Dear colleague,

When a single nondegenerate electronic state carries the resonance, the Raman optical activity (ROA) that you record in backscattering is the resonance Raman spectrum multiplied by one number. That number is −g/2, where g is the dissymmetry of the electronic circular dichroism (ECD) of the same state. I build this result in five problems and apply it to a twisted butadiene model in two more.

My premises are these.

(a) The molecules scatter independently, are isotropically oriented and keep their orientation during a scattering event. Each starts in the lowest vibrational level of its electronic ground state ψ₀. Intensities and polarizations refer to the light as it reaches or leaves the molecule.

(b) The molecular states are Born–Oppenheimer products. Of the Kramers–Heisenberg sum for the scattering amplitude I keep the resonant terms of one excited electronic state ψ₁. Both ψ₀ and ψ₁ are nondegenerate singlets with real wave functions.

(c) The electric dipole, magnetic dipole and electric quadrupole transition moments do not depend on the vibrational coordinates (the Condon approximation).

(d) The electric dipole transition moment is not zero, and intensities are kept to first order in the other two moments.

I use SI units and sum over repeated Cartesian indices a, b, j, l. An asterisk marks a complex conjugate. With the electron charge written −q and sums running over the electrons, the three operators are

μ̂ = −q Σ r,  m̂ = −(q/2) Σ r×ṙ,  Θ̂_ab = −(q/2) Σ (3r_a r_b − r²δ_ab).

Between real wave functions the electric moments are real and the magnetic moment is imaginary, so I write

⟨ψ₁|μ̂|ψ₀⟩ = μ,  ⟨ψ₁|m̂|ψ₀⟩ = m = iM,  ⟨ψ₁|Θ̂|ψ₀⟩ = Θ,

with real vectors μ and M and a real symmetric tensor Θ. The dipole strength and the rotational strength are

D = μ·μ,  R = Im(⟨ψ₀|μ̂|ψ₁⟩·⟨ψ₁|m̂|ψ₀⟩) = μ·M.

Your two observables are the ECD dissymmetry and the circular intensity difference (CID),

g = 2(σ_L − σ_R)/(σ_L + σ_R),  Δ = (I_R − I_L)/(I_R + I_L).

Here σ_L and σ_R are the absorption cross sections for left and right circular light. I_R and I_L are the powers scattered into a Raman band for right and left circular incident light, collected without a polarization analyser. Please note the order: g is left minus right, and Δ is right minus left.

Problem 1. The amplitude for one photon

Find the squared amplitude for the transition ψ₀ → ψ₁ when a molecule of fixed orientation meets a circularly polarized plane wave.

Solution. Take the electric field as the real part of E = E₀ e exp[i(k n·r − ωt)], where n is the unit vector of propagation, e the unit polarization vector and k = ω/c. The magnetic field is B = n×E/c. The interaction is −μ̂·E − m̂·B − (1/3)Θ̂_ab ∂_a E_b, with the real fields evaluated at the molecular origin. Its part proportional to exp(−iωt) has the matrix element −(E₀/2)T, where

T = e·μ + (i/c)(n×e)·M + (ik/3) n·Θe.  (1)

Choose real unit vectors e₁ and e₂ with e₁×e₂ = n, and put e = (e₁ + is e₂)/√2. The helicity s = +1 is left circular light and s = −1 is right circular light. Since n×e = −is e, equation (1) becomes

T = e·(U + iV),  U = μ + sM/c,  V = (k/3)Θn.

In components along e₁ and e₂ this reads √2 T = (U₁ − sV₂) + i(V₁ + sU₂), and therefore

|T|² = ½(U₁² + U₂² + V₁² + V₂²) − s n·(U×V).

To first order in M and Θ we obtain

|T|² = ½P(n) + sC(n),  (2)

P(n) = D − (n·μ)²,

C(n) = [R − (n·μ)(n·M)]/c − (k/3) n·(μ×Θn).

P does not depend on the helicity, and the whole circular difference is carried by C.

Problem 2. The orientational average and the ECD

Average (2) over rotations of the molecule about its own transition dipole, and obtain g.

Solution. An isotropic average can be taken in two stages: first over a uniform rotation about μ, then over the direction of μ. For the first stage take molecular axes with z along μ. In these axes n has a fixed polar angle θ, while its azimuth χ runs through a full turn. The function P = D sin²θ stays constant.

The components n_x and n_y average to zero, so the mean of (n·μ)(n·M) is R cos²θ. The magnetic part of C thus has the mean (R/c) sin²θ. The quadrupole part contains

n·(μ×Θn) = √D [(Θ_xx − Θ_yy)n_x n_y + Θ_xy(n_y² − n_x²) + n_z(Θ_xz n_y − Θ_yz n_x)].

Its terms vary as sin 2χ, cos 2χ, sin χ and cos χ, and each averages to zero. Hence

⟨C⟩_χ = [R/(cD)] P.  (3)

This holds separately at every θ, and it is the step on which the rest depends.

By the golden rule the absorption cross section is the mean of |T|² times a spectral profile. Under premise (c) that profile is made of vibrational overlaps and line shapes that are the same for both helicities. The mean of sin²θ over the sphere is 2/3, so (2) and (3) give

⟨|T|²⟩ = (D/3)[1 + 2sR/(cD)].

The profile cancels from the definition of g, which leaves

g = 4R/(cD)  (4)

at every frequency in the absorption band. We can now write (3) as ⟨C⟩_χ = (g/4)P.

Problem 3. The scattering tensors

Show that the Raman amplitude factorizes into a vibrational and an electronic part. Find the tensors α, G′ and A and their invariants.

Solution. Let f be the final vibrational level of ψ₀, and v a vibrational level of ψ₁ lying an energy E_v above the initial level, with half width Γ. I take the overlaps ⟨f|v⟩ real; the bra belongs to ψ₀ and the ket to ψ₁. The scattered wave has the frequency ω′, direction n′, polarization e′ and helicity s′, with s′ referred to its own direction of travel. Let T′ be (1) evaluated for this wave. Emission is the Hermitian conjugate of absorption and so has the amplitude T′*.

By premise (c) the upward step contributes ⟨0|v⟩T and the downward step ⟨f|v⟩T′*. By premise (b) every term of the sum contains the same T and T′. The scattering amplitude is therefore proportional to K_f T′* T, with

K_f = Σ_v ⟨f|v⟩⟨0|v⟩/(E_v − ħω − iΓ).  (5)

The resonance denominators and all vibrational overlaps are contained in this one complex scalar.

I define the Raman tensors through the complex amplitude of the electric dipole induced at ω′, whose component a is

α_ab E_b − iG′_ab B_b + (1/3)A_a,bj ∂_b E_j.

The electric dipole part of T′* is e′*·μ, so this induced dipole is K_f μ E₀T. Comparison with (1) gives

α_ab = K_f μ_a μ_b,

G′_ab = −K_f μ_a M_b = iK_f μ_a m_b,

A_a,bj = K_f μ_a Θ_bj.  (6)

With the isotropic part ᾱ = α_aa/3 and the Levi-Civita symbol ε, the invariants are defined and evaluated as follows:

|ᾱ|² = |K_f|²D²/9,

β(α)² = ½ Re(3α_ab* α_ab − α_aa* α_bb) = |K_f|²D²,

β(G′)² = ½ Re(3α_ab* G′_ab − α_aa* G′_bb) = −|K_f|²DR,

β(A)² = (ω/2) Re(α_ab* ε_ajl A_j,lb) = 0.

The quadrupole invariant vanishes for any Θ because it contains ε_ajl μ_a μ_j, which is a component of μ×μ. The other three share the factor |K_f|², so the phase of K_f drops out.

Problem 4. The circular intensity difference

Find the scattered power for given helicities s and s′, and from it the CID in backscattering.

Solution. The radiated power is

I(s,s′) = N ω′⁴ |K_f|² ⟨|T|² |T′|²⟩,

where N collects the factors common to all bands and polarizations. Write P′ and C′ for the functions of Problem 1 evaluated for the scattered wave. To first order, (2) gives

|T|² |T′|² = ¼PP′ + ½sCP′ + ½s′C′P.

Now rotate the molecule about μ with both beams fixed. The projections n·μ and n′·μ do not change, so P and P′ are constants of this rotation. Equation (3) then applies to C and to C′ separately, and the remaining average over the direction of μ gives

I(s,s′) = ¼ N ω′⁴ |K_f|² ⟨PP′⟩ [1 + (s + s′)g/2].  (7)

In backscattering n′ = −n, so P′ = P. The mean of sin⁴θ over the sphere is 8/15, and hence ⟨PP′⟩ = 8D²/15. Without an analyser you sum over s′. Taking s = −1 for I_R and s = +1 for I_L, we find

I_R + I_L = (8/15) N ω′⁴ |K_f|² D²,  (8)

I_R − I_L = −(16/15) N ω′⁴ |K_f|² DR/c.  (9)

For every band with K_f ≠ 0 the ratio is

Δ = −2R/(cD) = −g/2.  (10)

Substitution of the invariants of Problem 3 shows that the same number can be written

Δ = 24[β(G′)² + β(A)²/3] / (c[45|ᾱ|² + 7β(α)²]),

because the numerator is −24|K_f|²DR and the denominator is 12c|K_f|²D².

The right side of (10) contains neither the final level f, nor the laser frequency, nor the width Γ. For R ≠ 0 all ROA bands therefore have one sign, opposite to that of the ECD, and their relative strengths are those of the resonance Raman bands. The spectrum is monosignate and parallel to the resonance Raman spectrum. Overlapping bands keep the ratio (10), since each contributes to sum and difference in the same proportion. The minus sign comes from the opposite orders in the definitions of g and Δ: the helicity that is absorbed more strongly is also scattered more strongly.

Equation (7) also tells you what other arrangements give. The factor ⟨PP′⟩ cancels in the ratio, so (10) holds at any scattering angle when no analyser is used. If you send in unpolarized light and compare right with left circular scattered light, the symmetry of (7) in s and s′ gives −g/2 again. If you compare right-in, right-out with left-in, left-out, then s + s′ = ∓2 and the normalized difference is −g.

Problem 5. The Franck–Condon bands

Evaluate K_f for harmonic modes that have the same frequency in both electronic states but a displaced minimum in ψ₁.

Solution. Consider first one mode of frequency Ω. Let its minimum be displaced by √(2S) in the dimensionless oscillator coordinate, which defines the Huang–Rhys factor S. If â is the lowering operator in ψ₀, the lowering operator in ψ₁ is â − √S. The levels of ψ₁ therefore obey

â|v⟩ = √S |v⟩ + √v |v−1⟩.

The condition ⟨0|↠= 0 gives √(v+1) ⟨0|v+1⟩ = −√S ⟨0|v⟩. After normalization this yields ⟨0|v⟩ = exp(−S/2)(−√S)^v/√(v!). The next two levels of ψ₀ are ⟨1| = ⟨0|â and ⟨2| = ⟨0|â²/√2. The products w_f(v) = ⟨f|v⟩⟨0|v⟩ that enter (5) are then

w₀(v) = exp(−S) S^v/v!,

w₁(v) = w₀(v) (S − v)/√S,

w₂(v) = w₀(v) [(S − v)² − v]/(√2 S).  (11)

For an undisplaced mode the overlaps are δ_fv, so ⟨f|v⟩⟨0|v⟩ vanishes for f ≠ 0 and the mode gives no Raman band. The Franck–Condon bands are thus the fundamentals, overtones and combinations of the displaced modes.

For two independent modes the overlaps multiply. With E₁ the vertical excitation energy, the band with f₁ and f₂ final quanta has

K(f₁,f₂) = Σ w_f₁(v₁) w_f₂(v₂) / [E₁ + (v₁ − S₁)ħΩ₁ + (v₂ − S₂)ħΩ₂ − ħω − iΓ].  (12)

The sum runs over v₁ and v₂, and each w is taken with the S of its own mode. The scattered frequency is ω′ = ω − f₁Ω₁ − f₂Ω₂.

Problem 6. The moments of a twisted butadiene model

Four sites, each with one π orbital, form a chain with outer bonds of length d₁, a central bond of length d₂, bond angles κ and a dihedral angle φ. The planar s-cis form has φ = 0, and I restrict the twist to |φ| < π/2. The Hückel Hamiltonian H has zero site energies and four independent electrons. Its element is −J on each outer bond and −J′ = −J₀ cos φ on the central bond, with J and J₀ positive. The position operator is diagonal in the orthonormal site basis, and ṙ = (i/ħ)[H, r]. Keep the lowest singlet excitation as the one bright state and discard the other excitations. Find D, R and g.

Solution. Put ρ = d₁ sin κ and z₀ = d₂/2 − d₁ cos κ. In new axes, with z along the central bond, the sites lie at

r₁ = (ρ cos(φ/2), −ρ sin(φ/2), −z₀),

r₂ = (0, 0, −d₂/2),

r₃ = (0, 0, d₂/2),

r₄ = (ρ cos(φ/2), ρ sin(φ/2), z₀).

For φ > 0 the azimuth about z increases from site 1 to site 4 as z increases, so the chain is right-handed.

Orbitals that are symmetric or antisymmetric under reversal of the chain reduce H to 2×2 blocks with the rows (0, −J) and (−J, ∓J′), where the upper sign belongs to the symmetric block. With W = √(4J² + J′²), the symmetric levels are (−J′ ± W)/2 and the antisymmetric levels are (J′ ± W)/2. The highest occupied orbital is antisymmetric and lies at −E₁/2. The lowest empty orbital is symmetric and lies at +E₁/2, where

E₁ = W − J′.

The next single excitations cost W = E₁ + J′. Since J′ > 0, the lowest excited singlet is nondegenerate, as premise (b) requires. The two orbitals have the site coefficients

occupied: (c₁, c₂, −c₂, −c₁),  empty: (c₁, −c₂, −c₂, c₁),

c₁ = √[2J²/(4J² + E₁²)],  c₂ = c₁E₁/(2J).

The singlet is the normalized sum of two excitations, one for each spin. Its transition moments are therefore √2 times the matrix elements between these orbitals. For the electric dipole this gives

μ = −√2 q [c₁²(r₁ − r₄) − c₂²(r₂ − r₃)]

= √2 q (0, 2c₁²ρ sin(φ/2), 2c₁²z₀ − c₂²d₂).

The commutator for ṙ gives the magnetic dipole the elements −(iq/2ħ) H_pp′ r_p×r_p′ between sites p and p′. The central bond contributes nothing, because r₂×r₃ = 0. On each outer bond the two orders of the sites combine to the coefficient 2c₁c₂, so

M = √2 (qJc₁c₂/ħ)(r₁×r₂ + r₃×r₄)

= √2 (qJc₁c₂/ħ) (0, ρd₂ cos(φ/2), 0).

We do not need Θ, since it dropped out of (3). The two strengths are

D = 2q² [4c₁⁴ρ² sin²(φ/2) + (2c₁²z₀ − c₂²d₂)²],

R = 2q²J c₁³c₂ ρ²d₂ sin φ/ħ,  (13)

and (4) gives

g = 4J c₁³c₂ ρ²d₂ sin φ / (ħc [4c₁⁴ρ² sin²(φ/2) + (2c₁²z₀ − c₂²d₂)²]).  (14)

Moving the origin to a point r₀ leaves μ unchanged and adds −(E₁/2ħ) r₀×μ to M. This addition is perpendicular to μ, so R and g do not depend on the origin. The quantities E₁, c₁, c₂ and D are even in φ, while R and g are odd and have the sign of sin φ.

Problem 7. The spectrum of the model

Take the following assumed parameters: J = 3 eV, J₀ = 2 eV, d₁ = 1.35 Å, d₂ = 1.45 Å, κ = 120° and a fixed twist φ = 40°. Assume also two displaced modes, the first at 1600 cm⁻¹ with S₁ = 0.8 and the second at 1200 cm⁻¹ with S₂ = 0.3, and a half width Γ = 0.1 eV. All the numbers that follow belong to this model. Predict the backscattered Raman and ROA spectra for a laser at 266 nm. Then find what changes when you tune to 280 nm or take the mirror-image molecule.

Solution. The central coupling is J′ = 1.53 eV, and the bright state lies at E₁ = 4.66 eV. The laser photon has the energy 4.66 eV. The orbital coefficients are c₁ = 0.558 and c₂ = 0.434.

The electric transition dipole has the components μ_y = 1.69 debye and μ_z = 4.08 debye. The vector M points along y and has the length 0.430 Bohr magnetons. Equation (13) gives D = 19.5 debye² and R = 0.728 debye times the Bohr magneton. From (14) and (10),

g = 0.00138,  Δ = −6.92 × 10⁻⁴.

For the band strengths I evaluate (12) with v₁ and v₂ running from 0 to 10, and insert the result in (8) and (9). Both the sum and the difference are listed in units of I_R + I_L for the band (1,0).

Band (f₁,f₂) | Shift in cm⁻¹ | I_R + I_L | I_R − I_L
(0,1) | 1200 | 0.183 | −1.27 × 10⁻⁴
(1,0) | 1600 | 1 | −6.92 × 10⁻⁴
(0,2) | 2400 | 0.0129 | −8.90 × 10⁻⁶
(1,1) | 2800 | 0.205 | −1.42 × 10⁻⁴
(2,0) | 3200 | 0.573 | −3.97 × 10⁻⁴

In each row the last entry is the preceding one times −g/2, for the fundamentals, the overtones and the combination band alike.

When you tune to 280 nm, the denominators in (12) change, and the strength of the overtone (2,0) relative to the fundamental (1,0) falls from 0.573 to 0.233. The ratio of their ROA strengths falls in the same way, and the CID of each band stays at −6.92 × 10⁻⁴.

The mirror image has φ replaced by −φ. It has the same E₁ and D, and with the same vibrational parameters the same Raman spectrum, while R changes sign. For the left-handed model you therefore find a negative ECD band and a positive ROA spectrum with Δ = 6.92 × 10⁻⁴ in every Franck–Condon band. For the right-handed model you find a positive ECD band and a negative ROA spectrum with Δ = −g/2 = −6.92 × 10⁻⁴ in every Franck–Condon band.

The plot below shows g from (14) and Δ from (10) against the twist φ, with J = 3 eV, J₀ = 2 eV, d₁ = 1.35 Å, d₂ = 1.45 Å and κ = 120° held fixed and the two mirror images at φ = ±40° marked. Both quantities vanish for the planar s-cis form, grow in magnitude with the twist and change sign with the handedness of the chain. At each twist you can read from the one curve for Δ the CID of all the Franck–Condon bands, half as large as g and of opposite sign.

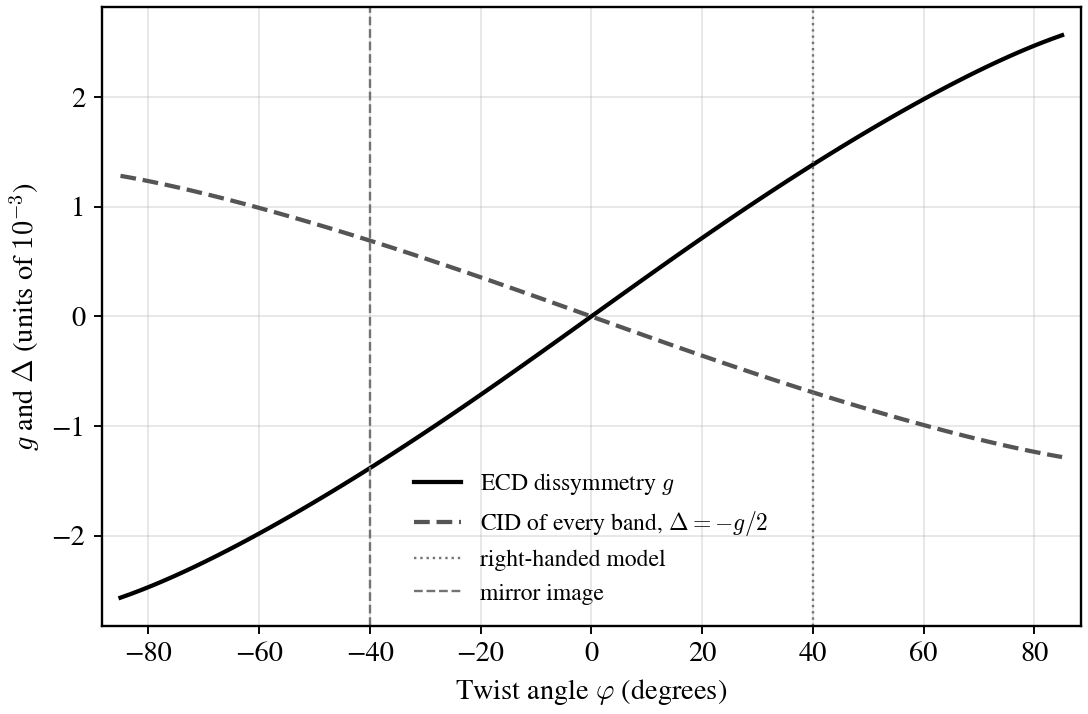

